\section*{Yield of a memory chip that tolerates one bad block}

\subsection*{Problem}

A model memory chip has $N=32$ equal blocks and is sold when at least $R=31$ of them work. Each block has a fault-sensitive area $A=3\ \mathrm{mm^2}$, and the fault density averaged over all chips is $D=0.8\ \mathrm{cm^{-2}}$. A wafer carries $n_{\mathrm w}=600$ chips. I describe the clustering of faults by a gamma distribution with an assumed shape parameter $a=2$.

I want
\begin{enumerate}
\item the probabilities that all blocks work and that exactly one fails;
\item the yield, and the expected number of chips per wafer that are sold with one bad block;
\item the same yield without clustering, at the same mean fault density.
\end{enumerate}

\subsection*{Premises}

A block works if and only if it contains no fault, and the circuitry shared by the blocks is taken as fault-free. All blocks of one chip see the same local fault density $xD$. The dimensionless factor $x$ varies from chip to chip with the density
\begin{equation}
f(x)=\frac{a^{a}}{\Gamma(a)}\,x^{a-1}e^{-ax},\qquad x>0,
\end{equation}
which has mean 1 and variance $1/a$. For given $x$, the fault counts of the blocks are independent Poisson variables with mean $mx$, where $m=DA$.

\subsection*{Derivation}

For given $x$ a block works with probability $e^{-mx}$. The number of working blocks is then binomial, and averaging over $x$ gives the probability of exactly $M$ working blocks:
\begin{equation}
P_M=\binom{N}{M}\int_0^\infty f(x)\,e^{-Mmx}\left(1-e^{-mx}\right)^{N-M}dx .
\end{equation}
I average after forming the binomial probability, because the blocks share one value of $x$. Expanding the last factor gives
\begin{equation}
e^{-Mmx}\left(1-e^{-mx}\right)^{N-M}=\sum_{k=0}^{N-M}(-1)^k\binom{N-M}{k}e^{-(M+k)mx}.
\end{equation}
Each term needs the probability $G_j$ that $j$ chosen blocks all work, whatever the state of the others:
\begin{equation}
G_j=\int_0^\infty f(x)\,e^{-jmx}\,dx
=\frac{a^a}{\Gamma(a)}\,\frac{\Gamma(a)}{(a+jm)^a}
=\left(1+\frac{jm}{a}\right)^{-a}.
\end{equation}
Hence
\begin{equation}
P_M=\binom{N}{M}\sum_{k=0}^{N-M}(-1)^k\binom{N-M}{k}\left(1+\frac{(M+k)m}{a}\right)^{-a},
\qquad Y=\sum_{M=R}^{N}P_M .
\end{equation}

Here $R=N-1$, so two terms of $Y$ remain. For $M=N$ the sum over $k$ has one term, and for $M=N-1$ it has two:
\begin{equation}
P_N=G_N,\qquad P_{N-1}=N\left(G_{N-1}-G_N\right).
\end{equation}
Adding them, I get
\begin{equation}
Y=N\,G_{N-1}-(N-1)\,G_N .
\end{equation}

\subsection*{Numbers}

The area must be in the unit that matches the density:
\begin{equation}
m=DA=\left(0.8\ \mathrm{cm^{-2}}\right)\left(0.0300\ \mathrm{cm^2}\right)=0.0240.
\end{equation}
This is the mean number of faults per block; the mean per chip is $Nm=0.768$. Then
\begin{equation}
G_{N-1}=0.531241,\qquad G_N=0.522069.
\end{equation}

\textbf{1.} All blocks work with probability $P_N=0.5221$, and exactly one fails with probability $P_{N-1}=0.2935$.

\textbf{2.} The yield is
\begin{equation}
Y=0.8156.
\end{equation}
By linearity of expectation, which needs no independence between chips, the expected number sold with one bad block is
\begin{equation}
n_{\mathrm w}P_{N-1}=176\ \text{chips per wafer}.
\end{equation}
The expected total sold is $n_{\mathrm w}Y=489$ chips per wafer.

\textbf{3.} Without clustering I set $x=1$ on every chip, which replaces $G_j$ by $e^{-jm}$:
\begin{equation}
P_N^{(0)}=e^{-Nm}=0.4639,\qquad
Y^{(0)}=N e^{-(N-1)m}-(N-1)e^{-Nm}=0.8246.
\end{equation}

Clustering thus raises the probability of a perfect chip but lowers the yield with one bad block allowed. The first change follows from Jensen's inequality, since $e^{-Nmx}$ is convex in $x$. For the second I look at the yield at fixed $x$,
\begin{equation}
g(x)=N e^{-(N-1)mx}-(N-1)e^{-Nmx},
\end{equation}
whose curvature is
\begin{equation}
g''(x)=N(N-1)m^2e^{-(N-1)mx}\left[(N-1)-N e^{-mx}\right].
\end{equation}
So $g$ is concave for $mx<\ln[N/(N-1)]=0.0317$ and convex above. The mean $x=1$ lies in the concave part, but $f$ extends into both parts, so Jensen's inequality does not fix the sign of the change. The computed averages do: $Y<Y^{(0)}$ for these inputs.

With and without clustering, the yield and the probability of a perfect chip are plotted against the mean fault density $D$, for fixed $N=32$, $R=31$, $A=3\ \mathrm{mm^2}$ and $a=2$. Clustering raises the probability of a perfect chip over the whole range $D>0$, but it lowers the yield only up to $D=0.98\ \mathrm{cm^{-2}}$, where the two yield curves cross. The given density lies just below this crossing, so the two yields differ little there.

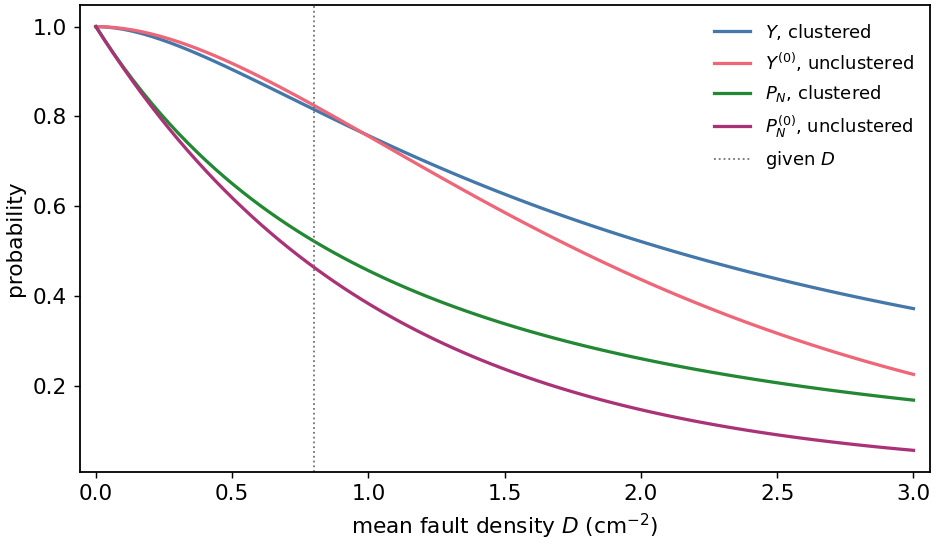

